Prandtl number and admissible range of the ellipsoidal BGK model

Problem

In the ellipsoidal BGK (Bhatnagar–Gross–Krook) model the distribution function of a monatomic gas relaxes in a time τ towards a Gaussian whose covariance contains a free parameter b.

(a) Show that the model conserves mass, momentum and energy, and find the rates at which it relaxes stress and heat flux.
(b) Find the values of b for which the Gaussian exists in every state of the gas.
(c) Derive the viscosity μ and the thermal conductivity κ.
(d) Find the Prandtl number and the range it can take.
(e) Apply the results to a model of zinc vapour expanding from a source at 900 K.

Solution

Premises and conventions

Premise 1. The gas consists of one species of atoms of mass m without internal energy, and no external force acts. Its state is a function f(r, v, t) ≥ 0 such that f d³r d³v is the number of atoms in d³r d³v. The number density is positive, and f falls off with speed fast enough for all the moments used below to exist.

The indices i, j, α, β label Cartesian components and are summed when repeated. The index ν labels principal axes and is not summed. We write ∂_i for ∂/∂r_i, I for the unit tensor and k for Boltzmann's constant. The number density n, mass density ρ, flow velocity u, peculiar velocity c, pressure tensor P and heat flux q are

n = ∫ f d³v,  ρ = mn,  u = (1/n) ∫ v f d³v,  c = v − u,
P_ij = m ∫ c_i c_j f d³v,  q_i = (m/2) ∫ c² c_i f d³v.  (1)

The pressure p, the temperature T, the abbreviation θ and the stress deviator σ are defined by

p = (1/3) tr P = nkT,  θ = kT/m = p/ρ,  σ = P − pI.  (2)

Thus P counts compression as positive, and tr σ = 0.

Premise 2. The distribution obeys

∂f/∂t + v·∇f = (G − f)/τ,  (3)

G = n (2π)^(−3/2) (det Λ)^(−1/2) exp(−½ c·Λ⁻¹·c),  (4)

Λ = (1 − b)θI + bP/ρ = θ(I + bσ/p).  (5)

Here n, u, θ and P are the local moments of f itself. The parameter b is a real constant. The time τ is positive and may depend on n and T, but not on v.

Premise 3. The transport coefficients are defined by the first order of the Chapman–Enskog expansion. This is a formal expansion in powers of τ at fixed b, for slowly varying flows in which f depends on position and time through n, u, T and their gradients. At that order μ and κ are the coefficients in

σ_ij = −2μS_ij,  q_i = −κ ∂_i T,
S_ij = ½(∂_i u_j + ∂_j u_i) − (1/3)δ_ij ∇·u.  (6)

The enthalpy per unit mass is (3/2)θ + p/ρ = (5/2)kT/m. The specific heat at constant pressure and the Prandtl number are therefore

c_p = (5/2)k/m,  Pr = c_p μ/κ.  (7)

Part (a). Conservation and relaxation

Step 1. Moments of the Gaussian.

The tensor Λ is real and symmetric, so it has orthogonal principal axes and real eigenvalues λ₁, λ₂, λ₃. In these axes the exponential in (4) is a product of three factors exp(−c_ν²/(2λ_ν)). If an eigenvalue is zero, Λ has no inverse and (4) is undefined. If an eigenvalue is negative, the corresponding factor grows without bound and cannot be integrated. If all three are positive, G is n times a product of three normalised Gaussians of zero mean and variances λ_ν. Positive definiteness of Λ is thus necessary and sufficient for G to exist as an integrable distribution.

Suppose Λ is positive definite. In the principal axes the second moments of G/n form the diagonal matrix of the λ_ν, which is Λ. Every odd moment vanishes, because G is even in c. Hence, in any axes,

∫ G d³v = n,  ∫ c_i G d³v = 0,
m ∫ c_i c_j G d³v = ρΛ_ij,  ∫ c² c_i G d³v = 0.  (8)

Step 2. Conservation laws.

By (5), tr Λ = 3θ for every b, since σ is traceless. Then (8) shows that G has the same density, momentum and energy as f. The right side of (3) therefore gives zero when multiplied by m, mv or mv²/2 and integrated; τ comes out of the integrals because it does not depend on v. Putting v = u + c on the left side, and writing E = ½ρu² + (3/2)p, we obtain

∂ρ/∂t + ∂_j(ρu_j) = 0,
∂(ρu_i)/∂t + ∂_j(ρu_i u_j + P_ij) = 0,
∂E/∂t + ∂_j(Eu_j + P_ij u_i + q_j) = 0.

These express the conservation of mass, momentum and energy. Introduce d/dt = ∂/∂t + u·∇, use the first equation to simplify the other two, and subtract from the third the scalar product of u with the second. The result is

dρ/dt = −ρ ∇·u,
ρ du_i/dt = −∂_j P_ij,
(3/2)ρ dθ/dt = −P_ij ∂_j u_i − ∇·q.  (9)

Step 3. Relaxation of stress and heat flux.

From (5), ρΛ = pI + bσ, whereas P = pI + σ. The Gaussian thus carries b times the stress deviator of f, and by (8) it carries no heat flux. The corresponding moments of the collision term are

(m/τ) ∫ c_i c_j (G − f) d³v = −(1 − b)σ_ij/τ,
(m/(2τ)) ∫ c² c_i (G − f) d³v = −q_i/τ.  (10)

In a spatially uniform gas, (9) makes n, u and T constant, and with them τ. The expressions (10) are then the time derivatives of σ and q, so that

σ(t) = σ(0) exp[−(1 − b)t/τ],  q(t) = q(0) exp(−t/τ).  (11)

The stress relaxes at the rate (1 − b)/τ and the heat flux at the rate 1/τ.

Part (b). The admissible range of b

Step 4. The pressure tensors that can occur.

For any unit vector e,

e·P·e = m ∫ (e·c)² f d³v > 0.

The inequality is strict because f is a non-negative function with a positive integral, and the plane e·c = 0 has zero volume in velocity space. So P is positive definite. Let P₁, P₂, P₃ be its eigenvalues and put x_ν = P_ν/p. Since tr P = 3p,

x₁ + x₂ + x₃ = 3,  0 < x_ν < 3.  (12)

Conversely, every triple that satisfies (12) belongs to some state. A Gaussian of density n with the positive variances θx_ν along three orthogonal axes satisfies Premise 1 and has the principal pressures px_ν.

Step 5. Eigenvalues of the covariance.

By (5), Λ is a linear combination of I and P. It has the principal axes of P, and its eigenvalues are

λ_ν = θ[1 + b(x_ν − 1)].  (13)

The bracket is linear in x_ν. It equals 1 − b at x_ν = 0 and 1 + 2b at x_ν = 3, so it can be written as

λ_ν/θ = (1 − x_ν/3)(1 − b) + (x_ν/3)(1 + 2b).  (14)

Step 6. Sufficiency.

Let −1/2 ≤ b ≤ 1. Then 1 − b and 1 + 2b are both non-negative, and they do not vanish together. By (12) their weights in (14) are both strictly positive. Hence λ_ν > 0 for each ν and in every state, including at the two end values of b.

Step 7. Necessity.

For b ≠ 0, equation (13) can be written λ₁ = θb(x₁ − x*), with x* = 1 − 1/b.

If b < −1/2, then 1 < x* < 3. Choose x₁ between x* and 3, and x₂ = x₃ = (3 − x₁)/2. This triple satisfies (12), so it belongs to a state, and λ₁ < 0 because b is negative and x₁ − x* is positive. The Gaussian fails in a state whose thermal motion is concentrated along one axis.

If b > 1, then 0 < x* < 1. Choose x₁ between 0 and x*, again with x₂ = x₃ = (3 − x₁)/2. Now b is positive and x₁ − x* is negative, so λ₁ < 0. The Gaussian fails in a state whose thermal motion is concentrated in a plane.

Steps 6 and 7 together prove that the necessary and sufficient condition for G to exist in every state is

−1/2 ≤ b ≤ 1.  (15)

For one given anisotropic state, with largest and smallest ratios x_max > 1 and x_min < 1, equation (13) gives the wider interval

−1/(x_max − 1) < b < 1/(1 − x_min).  (16)

Its ends tend to those of (15) as x_max → 3 and x_min → 0.

Part (c). Viscosity and thermal conductivity

Step 8. Zeroth order.

Take −1/2 ≤ b < 1; the value b = 1 is treated in Step 13. Replace τ by ετ in (3), where ε counts orders and is set to 1 at the end, and write f = f₀ + εf₁ + …. The fields n, u and T are not expanded: they are carried by f₀, and f₁ must contribute nothing to them.

At order 1/ε, equation (3) says that f₀ equals its own Gaussian. By the first of equations (10), its stress deviator σ₀ then satisfies (1 − b)σ₀ = 0. Since b ≠ 1, σ₀ = 0 and Λ = θI. So f₀ is the local Maxwellian

M = n (2πθ)^(−3/2) exp(−c²/(2θ)).  (17)

It has P = pI and q = 0. With p = ρθ, the balance equations (9) reduce at this order to the Euler equations

d(ln n)/dt = −∇·u,
du/dt = −θ ∇(ln n + ln θ),
d(ln θ)/dt = −(2/3)∇·u.  (18)

Step 9. Maxwellian averages.

Write ⟨A⟩ = (1/n) ∫ A M d³v. Integration by parts in the speed c gives ⟨c^(2l+2)⟩ = (2l + 3)θ⟨c^(2l)⟩ for l = 0, 1, 2, …, and so

⟨c²⟩ = 3θ,  ⟨c⁴⟩ = 15θ²,  ⟨c⁶⟩ = 105θ³.

By isotropy, the average of c_i c_j times a function of the speed is δ_ij/3 times the average of c² times that function. Therefore

⟨c_i c_j⟩ = θδ_ij,  ⟨c² c_i c_j⟩ = 5θ²δ_ij,  ⟨c⁴ c_i c_j⟩ = 35θ³δ_ij.  (19)

The average ⟨c_i c_j c_α c_β⟩ is isotropic and symmetric in all its indices, so it has the form C(δ_ij δ_αβ + δ_iα δ_jβ + δ_iβ δ_jα). Contracting i with j and α with β gives 15C = ⟨c⁴⟩, so C = θ². For any symmetric traceless tensor A it follows that

⟨c_i c_j c_α c_β⟩ A_αβ = 2θ²A_ij.  (20)

Step 10. The first-order distribution.

The terms of order ε⁰ in (3) give

f₁ = G₁ − τ(∂/∂t + v·∇)M,  (21)

where G₁ is the first-order part of G and the time derivatives are taken from (18). From here on σ and q denote the first-order stress deviator and heat flux, which are moments of f₁.

To find G₁, expand (5) to first order in σ:

Λ⁻¹ ≈ (I − bσ/p)/θ,  det Λ ≈ θ³(1 + b tr σ/p) = θ³.

The prefactor in (4) is unchanged at this order, and the exponent gains the term bσ_αβ c_α c_β/(2pθ). Hence

G₁ = M b σ_αβ c_α c_β/(2pθ).  (22)

For the second term of (21), put D = ∂/∂t + v·∇ = d/dt + c·∇. This derivative is taken at fixed v, so Dc = −Du. The logarithm of (17) then gives

D ln M = D ln n + (c²/(2θ) − 3/2) D ln θ + c·Du/θ.

With (18), the three parts are

D ln n = −∇·u + c·∇ln n,
D ln θ = −(2/3)∇·u + c·∇ln θ,
c·Du/θ = −c·∇ln n − c·∇ln θ + c_α c_β ∂_β u_α/θ.

In the sum, the terms in ∇ln n cancel. The coefficient of c·∇ln θ is c²/(2θ) − 5/2. The terms in ∇·u add up to −(c²/(3θ))∇·u, which combines with the last term of the third line into c_α c_β S_αβ/θ. Since ∇ln θ = ∇ln T,

D ln M = c_α c_β S_αβ/θ + (c²/(2θ) − 5/2) c·∇ln T.  (23)

Inserting (22) and (23) in (21) gives

f₁ = M { [bσ_αβ/(2p) − τS_αβ] c_α c_β/θ − τ(c²/(2θ) − 5/2) c·∇ln T }.  (24)

The first term in the braces is even in c and the second is odd. The even term contributes no density or energy, because by (19) both contributions are proportional to the trace of the square bracket, which is zero. The odd term contributes no momentum, because (19) gives

⟨c_i c_j (c²/(2θ) − 5/2)⟩ = (5/2 − 5/2)θδ_ij = 0.

The remaining contributions to these three moments vanish by parity. So f₁ meets the requirement of Step 8.

Step 11. Viscosity.

Equation (24) contains σ, which must equal the stress that f₁ itself carries. Multiply (24) by mc_i c_j and integrate. The odd term drops out, and (20) with ρθ = p gives

σ_ij = 2ρθ[bσ_ij/(2p) − τS_ij] = bσ_ij − 2pτS_ij,

that is,

(1 − b)σ_ij = −2pτS_ij.  (25)

Comparison with (6) yields

μ = pτ/(1 − b).  (26)

Step 12. Thermal conductivity.

Multiply (24) by (m/2)c²c_i and integrate. Now the even term drops out, and with it all dependence on b. By (19),

q_i = −(ρτ/2) ⟨c² c_i c_j (c²/(2θ) − 5/2)⟩ ∂_j ln T
  = −(ρτ/2)(35/2 − 25/2)θ² ∂_i ln T
  = −(5/2)pτθ ∂_i ln T.

Since θ ∂_i ln T = (k/m)∂_i T, comparison with (6) yields

κ = (5/2)(k/m)pτ.  (27)

Part (d). The Prandtl number

Step 13. Value and range.

By (7), equation (27) reads κ = c_p pτ. Dividing c_p μ by it removes both p and τ:

Pr = 1/(1 − b).  (28)

By (11), this is the relaxation rate of the heat flux divided by that of the stress. The choice b = 0, for which G is the Maxwellian, gives Pr = 1.

At b = 1 the Gaussian exists, but by (11) the stress does not relax, and (25) has no solution when S ≠ 0. Correspondingly, (26) diverges as b approaches 1 from below. A Gaussian that exists in every state and a finite viscosity therefore require together

−1/2 ≤ b < 1,  equivalently  2/3 ≤ Pr < ∞.  (29)

The two forms are equivalent because (28) increases monotonically with b on this interval. The range (15) rests on Premises 1 and 2 and holds however far the state is from equilibrium. The results (26) to (29) rest on Premise 3 as well.

Step 14. Matching given transport coefficients.

Solving (26) and (28) for the two parameters of the model gives

b = 1 − 1/Pr,  τ = μ/(p Pr).  (30)

As the target we take the known result of Chapman–Enskog theory for the Boltzmann equation of a dilute monatomic gas with central forces, in the first Sonine approximation: κ = (15/4)(k/m)μ. By (7) this means Pr = 2/3, and (30) gives

b = −1/2,  τ = 3μ/(2p).  (31)

The value Pr = 2/3 is thus attainable, and it lies at the lower edge of (29). Any smaller target requires b < −1/2, for which Step 7 supplies states without a Gaussian.

At the edge, (5) with 3p = P₁ + P₂ + P₃ gives

λ₁ = (3p − P₁)/(2ρ) = (P₂ + P₃)/(2ρ),  (32)

and likewise for the other two axes. The variance of G along each principal axis is the mean of the variances of f along the other two.

Part (e). Zinc vapour expanding from a source

Step 15. Parameters in the source.

The vapour is represented by a model gas of single atoms of mass m = 65.38 amu, treated as hard spheres of assumed diameter a = 0.4 nm. The source is at T₀ = 900 K and at an assumed pressure p₀ = 1 Pa. The numbers that follow belong to this model gas.

For hard spheres, the first Sonine approximation of Step 14 gives

μ = (5/(16a²)) √(mkT₀/π) = 4.05 × 10⁻⁵ Pa s.

With b = −1/2, equations (31), (27) and (7) then give

τ = 6.07 × 10⁻⁵ s,
κ = 0.0193 W/(m K),
c_p = 318 J/(kg K),
Pr = c_p μ/κ = 0.667.

By (11), a heat flux in the uniform source gas decays in the time τ, and a stress in the shorter time τ/(1 − b) = 4.05 × 10⁻⁵ s.

Step 16. The state of the expanding vapour.

The vapour leaves into vacuum through a circular orifice of radius R = 0.5 mm in a thin wall. The density in the source is n₀ = p₀/(kT₀) = 8.05 × 10¹⁹ m⁻³, and the hard-sphere mean free path 1/(√2 πa²n₀) is 17.5 mm, or 17.5 orifice diameters. We take the outflow to be free-molecular: atoms enter the orifice with the Maxwellian of the source and then fly in straight lines without collisions. The resulting f satisfies Premise 1, so Part (b) applies to it.

Consider a point on the axis at a distance z from the orifice. Since f is constant along each flight path, it equals the source Maxwellian for velocities that can be traced back to the orifice, and is zero for all others. Let ξ be the cosine of the angle between v and the axis. The occupied velocities fill the cone

w ≤ ξ ≤ 1,  w = z/√(z² + R²).

Within the cone, speed and direction are independent. With θ₀ = kT₀/m, the speed has the Maxwellian mean √(8θ₀/π) and mean square 3θ₀. The cosine ξ is uniformly distributed, with mean (1 + w)/2 and mean square (1 + w + w²)/3. The flow speed is therefore u = (1 + w)√(2θ₀/π), and the mean square axial velocity is θ₀(1 + w + w²). The two transverse directions share the remainder of 3θ₀ equally.

By symmetry the axis is a principal axis of P, and the two transverse principal pressures are equal. Define T∥ and T⊥ as the axial and transverse principal pressures divided by nk. Subtracting u² from the mean square axial velocity gives

T∥ = T₀[1 + w + w² − (2/π)(1 + w)²],
T⊥ = T₀(1 − w)(2 + w)/2,
T = (T∥ + 2T⊥)/3.  (33)

At z = 2.5 mm, where w = 0.9806, these are T∥ = 400 K, T⊥ = 26.0 K and T = 151 K. The ratios of Step 4 are x∥ = T∥/T = 2.65 and x⊥ = T⊥/T = 0.173.

Step 17. Positivity in this state.

For b = −1/2, equation (32) gives the variances of the Gaussian, expressed as temperatures:

mλ∥/k = T⊥ = 26.0 K,
mλ⊥/k = (T∥ + T⊥)/2 = 213 K.

Both are positive, as Step 6 requires. For the trial value b = −1, which by (28) would give Pr = 1/2, equation (13) gives instead

mλ∥/k = 2T − T∥ = −98.7 K,

so no Gaussian exists. By (16), the lower bound at this point is b > −1/(x∥ − 1) = −0.604, which corresponds to Pr > 0.623.

As z grows, w → 1. Then (33) gives T⊥ → 0 and T∥ → (3 − 8/π)T₀ = 408 K, so that x∥ → 3 and the lower bound on b rises to −1/2. Every constant b < −1/2 therefore loses positivity beyond some finite distance along the axis of this expansion, whereas b = −1/2, with Pr = 2/3, keeps it at every finite distance.

The plot below shows the axial variance from (13), λ∥/θ = 1 + b(x∥ − 1), against the distance z from the orifice of radius R = 0.5 mm, for four values of b. Each curve falls towards 1 + 2b, so the one for b = −1/2 approaches zero from above. The other three cross zero, beyond which no Gaussian exists, and the crossing lies nearer the orifice the more negative b is.

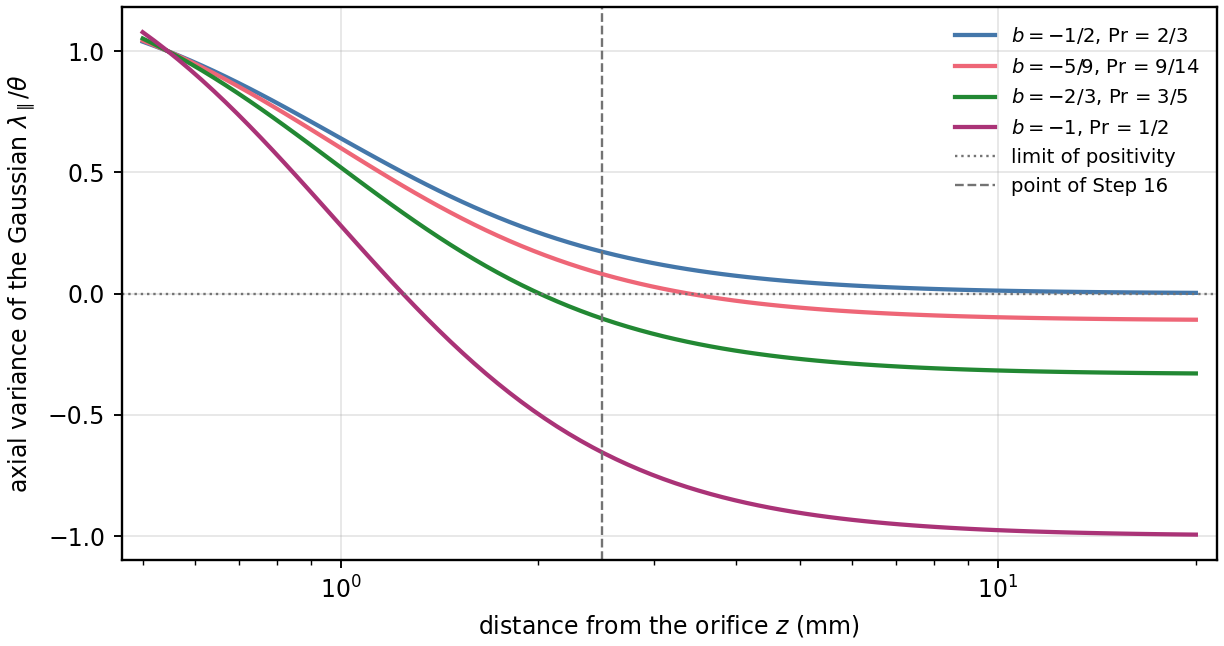

